\section*{Two-electron ionisation probabilities and the correlation integral}

The density of a two-electron system fixes how many electrons remain near the ion on average. Finding zero, one or two electrons there also depends on how the two positions are correlated. This page derives the three probabilities, isolates the correlation contribution in one integral, and bounds what the average number alone can tell. The valence pair of beryllium serves as the setting.

\section{Premises and conventions}

\textbf{The system.} The two $2s$ electrons of Be are active. The $1s^2$ core is frozen and enters through a fixed, local, spin-independent potential $v_{\rm core}(\mathbf r)$. In atomic units, and in the dipole approximation with electric field $\boldsymbol{\mathcal E}(t)$, the Hamiltonian is
\begin{equation}
H(t)=\sum_{j=1}^{2}\left[-\tfrac12\nabla_j^2+v_{\rm core}(\mathbf r_j)+\boldsymbol{\mathcal E}(t)\cdot\mathbf r_j\right]+\frac{1}{|\mathbf r_1-\mathbf r_2|}.
\label{eq:H}
\end{equation}
The field term has a plus sign because the electron charge is $-1$ in these units.

\textbf{The state.} The pair starts in a spin singlet. Since $H(t)$ contains no spin operators, it remains a singlet. The singlet spin function is antisymmetric, so the spatial function is symmetric, $\Psi(\mathbf r_1,\mathbf r_2,t)=\Psi(\mathbf r_2,\mathbf r_1,t)$. It is normalised to one over all space. No product form is assumed, so the initial state may contain configurations besides $2s^2$.

\textbf{The regions.} Let $B$ be a sphere around the nucleus and $\bar B$ the rest of space. All quantities are read at one time $T$ after the pulse, and the argument $T$ is dropped. We define
\begin{equation}
P_0=\int_B\!\int_B|\Psi|^2,\qquad
P_1=2\int_B\!\int_{\bar B}|\Psi|^2,\qquad
P_2=\int_{\bar B}\!\int_{\bar B}|\Psi|^2 .
\label{eq:defP}
\end{equation}
The first integral sign refers to $\mathbf r_1$, the second to $\mathbf r_2$. The index counts the electrons that have left. The factor 2 in $P_1$ adds the two cases ``electron 1 inside, electron 2 outside'' and the reverse, which are equal by symmetry.

These are probabilities of positions. To call them ionisation probabilities we add one premise: at time $T$ the bound part of the wavefunction lies in $B$ and the outgoing part lies in $\bar B$. Then $P_0$, $P_1$ and $P_2$ belong to Be, Be$^+$ and Be$^{2+}$. The algebra below does not use this premise.

\textbf{The density.} The density counts both electrons:
\begin{equation}
n(\mathbf r)=2\int|\Psi(\mathbf r,\mathbf r')|^2\,d^3r',\qquad \int n(\mathbf r)\,d^3r=2 .
\label{eq:n}
\end{equation}
The mean number of electrons in $B$, and half of it, are
\begin{equation}
N=\int_B n(\mathbf r)\,d^3r,\qquad p=\frac N2 .
\label{eq:Np}
\end{equation}
Thus $p$ is the probability that a chosen electron is in $B$, whatever the other one does. It follows that $\int_{\bar B}n\,d^3r=2(1-p)$.

\section{The pair correlation function and its sum rule}

The pair density of two electrons is $2|\Psi|^2$, where the factor 2 counts ordered pairs. Dividing it by the two densities defines the pair correlation function $g$:
\begin{equation}
2|\Psi(\mathbf r_1,\mathbf r_2)|^2=n(\mathbf r_1)\,n(\mathbf r_2)\,g(\mathbf r_1,\mathbf r_2).
\label{eq:g}
\end{equation}
Where $n(\mathbf r_1)=0$, equation \eqref{eq:n} forces $|\Psi|^2=0$ for almost every $\mathbf r_2$. The product $n\,n\,g$ is then set to zero, and no integral is affected.

To find the uncorrelated value of $g$, take both electrons in one orbital, $\Psi=\varphi(\mathbf r_1)\varphi(\mathbf r_2)$. Then $n=2|\varphi|^2$, the left side of \eqref{eq:g} is $2|\varphi|^2|\varphi|^2=\tfrac12 n\,n$, and hence $g=\tfrac12$. We measure correlation from this value:
\begin{equation}
g(\mathbf r_1,\mathbf r_2)=\tfrac12+g_c(\mathbf r_1,\mathbf r_2).
\label{eq:gc}
\end{equation}

Now integrate \eqref{eq:g} over all $\mathbf r_2$. By \eqref{eq:n} the left side gives $n(\mathbf r_1)$. Dividing by $n(\mathbf r_1)$ where it is nonzero gives
\begin{equation}
\int n(\mathbf r_2)\,g(\mathbf r_1,\mathbf r_2)\,d^3r_2=1 .
\label{eq:sumg}
\end{equation}
The constant part of $g$ contributes $\tfrac12\int n\,d^3r_2=1$ to this integral. The correlation part therefore contributes nothing:
\begin{equation}
\int n(\mathbf r_2)\,g_c(\mathbf r_1,\mathbf r_2)\,d^3r_2=0 .
\label{eq:sumgc}
\end{equation}
Correlation moves the partner electron from one place to another without changing its total probability.

\section{The three probabilities}

Define the correlation integral over the bound region,
\begin{equation}
I_c=\int_B\!\int_B n(\mathbf r_1)\,n(\mathbf r_2)\,g_c(\mathbf r_1,\mathbf r_2)\,d^3r_1\,d^3r_2 .
\label{eq:Ic}
\end{equation}
The corresponding integrals over the other pairs of regions follow from the sum rule. Multiply \eqref{eq:sumgc} by $n(\mathbf r_1)$, integrate $\mathbf r_1$ over $B$, and split the $\mathbf r_2$ integral into $B$ and $\bar B$:
\begin{equation}
I_c+\int_B\!\int_{\bar B}n\,n\,g_c=0
\quad\Longrightarrow\quad
\int_B\!\int_{\bar B}n\,n\,g_c=-I_c .
\label{eq:mixed}
\end{equation}
Next integrate $\mathbf r_1$ over $\bar B$. The part with $\mathbf r_2$ in $B$ equals $-I_c$, because $g_c$ is symmetric in its arguments. Hence
\begin{equation}
-I_c+\int_{\bar B}\!\int_{\bar B}n\,n\,g_c=0
\quad\Longrightarrow\quad
\int_{\bar B}\!\int_{\bar B}n\,n\,g_c=I_c .
\label{eq:outer}
\end{equation}

We insert $|\Psi|^2=\tfrac12 n\,n\,(\tfrac12+g_c)$ into each definition in \eqref{eq:defP}. For both electrons inside,
\begin{equation}
P_0=\tfrac12\left[\tfrac12(2p)^2+I_c\right]=p^2+\tfrac12 I_c .
\label{eq:P0}
\end{equation}
For one electron inside, the prefactor 2 cancels the $\tfrac12$, and \eqref{eq:mixed} gives
\begin{equation}
P_1=\tfrac12(2p)\,2(1-p)-I_c=2p(1-p)-I_c .
\label{eq:P1}
\end{equation}
For both electrons outside, \eqref{eq:outer} gives
\begin{equation}
P_2=\tfrac12\left[\tfrac12\{2(1-p)\}^2+I_c\right]=(1-p)^2+\tfrac12 I_c .
\label{eq:P2}
\end{equation}

The sum is $p^2+2p(1-p)+(1-p)^2=1$, since the correlation terms cancel. The mean number inside is $2P_0+P_1=2p^2+2p(1-p)=2p=N$, in which they cancel again. A positive $I_c$ moves probability from Be$^+$ equally to Be and Be$^{2+}$. A negative $I_c$ does the reverse.

\section{What the correlation integral measures}

Let $m$ be the number of electrons found in $B$, so that $m$ is 2, 1 or 0 with probabilities $P_0$, $P_1$ and $P_2$. Its mean is $N=2p$, and its mean square is $4P_0+P_1=2p^2+2p+I_c$. The variance is therefore
\begin{equation}
\langle m^2\rangle-\langle m\rangle^2=2p^2+2p+I_c-4p^2=2p(1-p)+I_c .
\label{eq:var}
\end{equation}
The term $2p(1-p)$ is the variance for two independent electrons. The correlation integral is the change of the number variance caused by correlation.

It can also be found from the three probabilities without knowing $g_c$. From \eqref{eq:P0}, $I_c=2(P_0-p^2)$ with $p=P_0+\tfrac12P_1$. Expanding the square gives
\begin{equation}
P_0-p^2=P_0(1-P_0-P_1)-\tfrac14P_1^2 .
\label{eq:expand}
\end{equation}
The bracket is $P_2$, so
\begin{equation}
I_c=2P_0P_2-\tfrac12P_1^2 .
\label{eq:IcP}
\end{equation}
Thus $I_c$ vanishes precisely when $P_1^2=4P_0P_2$. Vanishing of $I_c$ does not require $g_c$ to vanish at each pair of points, because \eqref{eq:Ic} is an integral over them.

\section{Meaning for time-dependent density functional theory}

Take a fixed initial state, scalar potentials that can be expanded in a Taylor series in time about the initial time, and densities that fall off fast enough for the surface terms at infinity to vanish. Under these conditions the Runge--Gross theorem states that the density determines the potential up to a function of time alone. Such a function changes $\Psi$ by a phase, which cancels in $|\Psi|^2$. Hence $g_c$, $I_c$ and the three probabilities are functionals of the density history and the initial state.

Now suppose that a Kohn--Sham system with one doubly occupied orbital $\varphi$ reproduces the density. Then $|\varphi|^2=n/2$, and its wavefunction is the product $\varphi(\mathbf r_1)\varphi(\mathbf r_2)$. Evaluating \eqref{eq:defP} with this product gives
\begin{equation}
P_0^{\rm KS}=p^2,\qquad P_1^{\rm KS}=2p(1-p),\qquad P_2^{\rm KS}=(1-p)^2 .
\label{eq:KS}
\end{equation}
The true probabilities differ from these by $\tfrac12I_c$, $-I_c$ and $\tfrac12I_c$. The difference persists when the density is free of error. Two separate tasks follow: the exchange-correlation potential must give the right density, and the observable functional must supply $I_c$.

\section{Bounds from the mean number alone}

Suppose that $N$ is known and $I_c$ is not. The relations $2P_0+P_1=N$ and $P_0+P_1+P_2=1$ give two expressions for $P_0$:
\begin{equation}
P_0=\tfrac12N-\tfrac12P_1,\qquad P_0=N-1+P_2 .
\label{eq:two}
\end{equation}
The first follows directly. The second follows by subtracting the normalisation from the mean-number relation. Since no probability is negative,
\begin{equation}
\max(0,N-1)\le P_0\le\frac N2 .
\label{eq:bounds}
\end{equation}
With $P_0=p^2+\tfrac12I_c$ this becomes a bound on the correlation integral. For $p\ge\tfrac12$ the lower limit is $2(2p-1-p^2)=-2(1-p)^2$, and for $p\le\tfrac12$ it is $-2p^2$. Both cases are contained in
\begin{equation}
-2\left[\min(p,1-p)\right]^2\le I_c\le2p(1-p) .
\label{eq:Icbounds}
\end{equation}

\textbf{Both bounds can be reached.} Choose a normalised orbital $b$ that vanishes outside $B$ and a normalised orbital $f$ that vanishes inside $B$. For any three non-negative numbers $P_0,P_1,P_2$ with sum one, consider
\begin{equation}
\begin{aligned}
\Psi={}&\sqrt{P_0}\,b(\mathbf r_1)b(\mathbf r_2)+\sqrt{P_2}\,f(\mathbf r_1)f(\mathbf r_2)\\
&+\sqrt{P_1/2}\,\left[b(\mathbf r_1)f(\mathbf r_2)+f(\mathbf r_1)b(\mathbf r_2)\right].
\end{aligned}
\label{eq:family}
\end{equation}
It is symmetric. Each pair of regions contains one nonzero product, so the definitions \eqref{eq:defP} return the three chosen numbers. The choice $P_1=0$ reaches the upper bound. The lower bound is reached with $P_2=0$ for $N\ge1$ and with $P_0=0$ for $N\le1$.

This state also makes $g$ explicit. Its density is $2p|b|^2$ in $B$ and $2(1-p)|f|^2$ in $\bar B$. Equation \eqref{eq:g} then gives one constant for each pair of regions when $0<p<1$:
\begin{equation}
g_{BB}=\frac{P_0}{2p^2},\qquad
g_{B\bar B}=\frac{P_1}{4p(1-p)},\qquad
g_{\bar B\bar B}=\frac{P_2}{2(1-p)^2}.
\label{eq:blocks}
\end{equation}
Integrating over $B$ twice gives $I_c=(2p)^2(g_{BB}-\tfrac12)=2P_0-2p^2$, in agreement with \eqref{eq:P0}.

\section{Which sequential process reaches the lower bound?}

Since $N-1=P_0-P_2$, the distance of $P_0$ from its lower bound is
\begin{equation}
P_0-\max(0,P_0-P_2)=\min(P_0,P_2).
\label{eq:excess}
\end{equation}
The lower bound is therefore reached when Be and Be$^{2+}$ do not coexist. To see what this requires of a sequential process, take a rate model in which electrons leave one at a time. The rate is $w_1(t)$ from Be to Be$^+$ and $w_2(t)=\kappa w_1(t)$ from Be$^+$ to Be$^{2+}$, with constant $\kappa>0$. Initially $P_0=1$. With the exposure $X=\int w_1\,dt$ as the variable,
\begin{equation}
\frac{dP_0}{dX}=-P_0,\qquad
\frac{dP_1}{dX}=P_0-\kappa P_1,\qquad
\frac{dP_2}{dX}=\kappa P_1 .
\label{eq:rates}
\end{equation}
The first equation gives $P_0=e^{-X}$. Multiplying the second by $e^{\kappa X}$ turns it into $d(e^{\kappa X}P_1)/dX=e^{(\kappa-1)X}$. Integration from zero gives, for $\kappa\ne1$,
\begin{equation}
P_0=e^{-X},\qquad P_1=\frac{e^{-\kappa X}-e^{-X}}{1-\kappa},\qquad P_2=1-P_0-P_1 .
\label{eq:seq}
\end{equation}

\textbf{Equal, independent electrons.} For $\kappa=\tfrac12$, set $q=e^{-X/2}$. Then $P_0=q^2$ and $P_1=2q(1-q)$, so $p=q$ and $I_c=0$. This sequential process gives the product result. It lies above the lower bound for every finite $X>0$, because $P_0$ and $P_2=(1-q)^2$ are then both positive.

\textbf{A slower second step.} From \eqref{eq:seq},
\begin{equation}
p=P_0+\tfrac12P_1=\alpha e^{-X}+(1-\alpha)e^{-\kappa X},\qquad
\alpha=\frac{1-2\kappa}{2(1-\kappa)} .
\label{eq:alpha}
\end{equation}
For $0<\kappa<\tfrac12$ both weights are positive, and $\alpha+(1-\alpha)\kappa=\tfrac12$. The inequality between weighted arithmetic and geometric means gives $p>e^{-X/2}$ for $X>0$. Hence $p^2>P_0$ and $I_c<0$.

\textbf{Complete separation.} Because $P_1\le1$, the last equation in \eqref{eq:rates} gives $P_2\le\kappa X$. Let $\kappa\le1/e$. If $X\le\ln(1/\kappa)$, then $P_2\le\kappa\ln(1/\kappa)$. If $X>\ln(1/\kappa)$, then $P_0<\kappa\le\kappa\ln(1/\kappa)$. In both cases
\begin{equation}
\min(P_0,P_2)\le\kappa\ln(1/\kappa),
\label{eq:limit}
\end{equation}
which tends to zero as $\kappa\to0$. The lower bound is thus the limit of completely separated steps, in which Be is used up before Be$^{2+}$ appears. One-at-a-time ionisation alone does not suffice.

\section{Illustration: the Be valence pair in an ultraviolet pulse}

A pulse with photon energy 30 eV, or wavelength 41.3 nm, delivers a fluence of 2 J/cm$^2$. We apply the sequential model with one-photon rates $w_j=\sigma_jF(t)$, where $F$ is the photon flux. The assumed cross sections are $\sigma_1=$ 0.02 \AA$^2$ for the first step and $\sigma_2=$ 0.005 \AA$^2$ for the second. The results therefore belong to this model of the valence pair.

The time integral of $F$ is the fluence divided by the photon energy, 41.6 photons per \AA$^2$. Multiplication by $\sigma_1$ gives $X=$ 0.832, and $\kappa=\sigma_2/\sigma_1=$ 0.250. The temporal shape of the pulse drops out, because \eqref{eq:seq} depends on $X$ and $\kappa$ alone.

From \eqref{eq:seq} we obtain the model column of the table. The mean number is $N=2P_0+P_1=$ 1.37, so $p=$ 0.686. The product column uses the same $p$ in \eqref{eq:KS}.

\begin{center}
\begin{tabular}{lcc}
Final state & Model & Product, $I_c=0$\\
\hline
Be, $P_0$ & 0.435 & 0.471\\
Be$^+$, $P_1$ & 0.503 & 0.430\\
Be$^{2+}$, $P_2$ & 0.0621 & 0.0983
\end{tabular}
\end{center}

The correlation integral is $I_c=2(P_0-p^2)=$ −0.0723. It is negative, as shown above for $\kappa<\tfrac12$. The product therefore gives too much Be and Be$^{2+}$ and too little Be$^+$. For Be$^{2+}$ it exceeds the model value by a factor of 1.58, although both columns have the same mean number.

With $N$ alone, \eqref{eq:bounds} confines $P_0$ to the interval from 0.373 to 0.686. The model value lies above the lower end by $P_2=$ 0.0621, in accordance with \eqref{eq:excess}. The number variance \eqref{eq:var} is 0.358, compared with 0.430 for the product.

The probability $P_0$ is plotted against the mean number $N$ for the two bounds, the product and the sequential model, with $\kappa$ fixed at 0.25 or 0.025 while the exposure $X$ varies. Both sequential curves lie below the product, and the one with the smaller $\kappa$ runs closer to the lower bound. The vertical line marks the mean number after the pulse considered here, $N=$ 1.37.

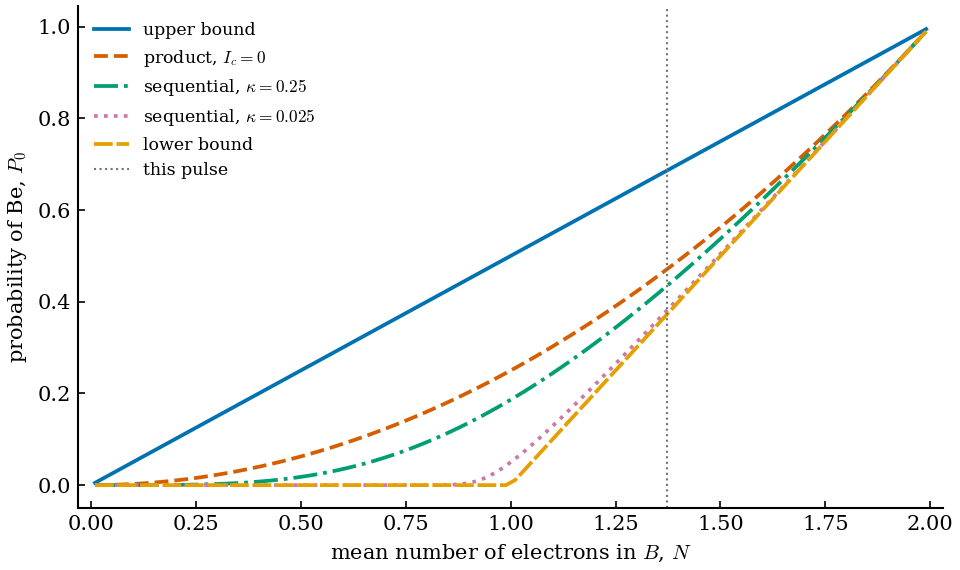

A wavefunction of the form \eqref{eq:family} with these probabilities has $g_{BB}=$ 0.462, $g_{B\bar B}=$ 0.584 and $g_{\bar B\bar B}=$ 0.316. The mixed value lies above $\tfrac12$ and the other two lie below it: finding one electron in $B$ raises the probability that its partner is outside.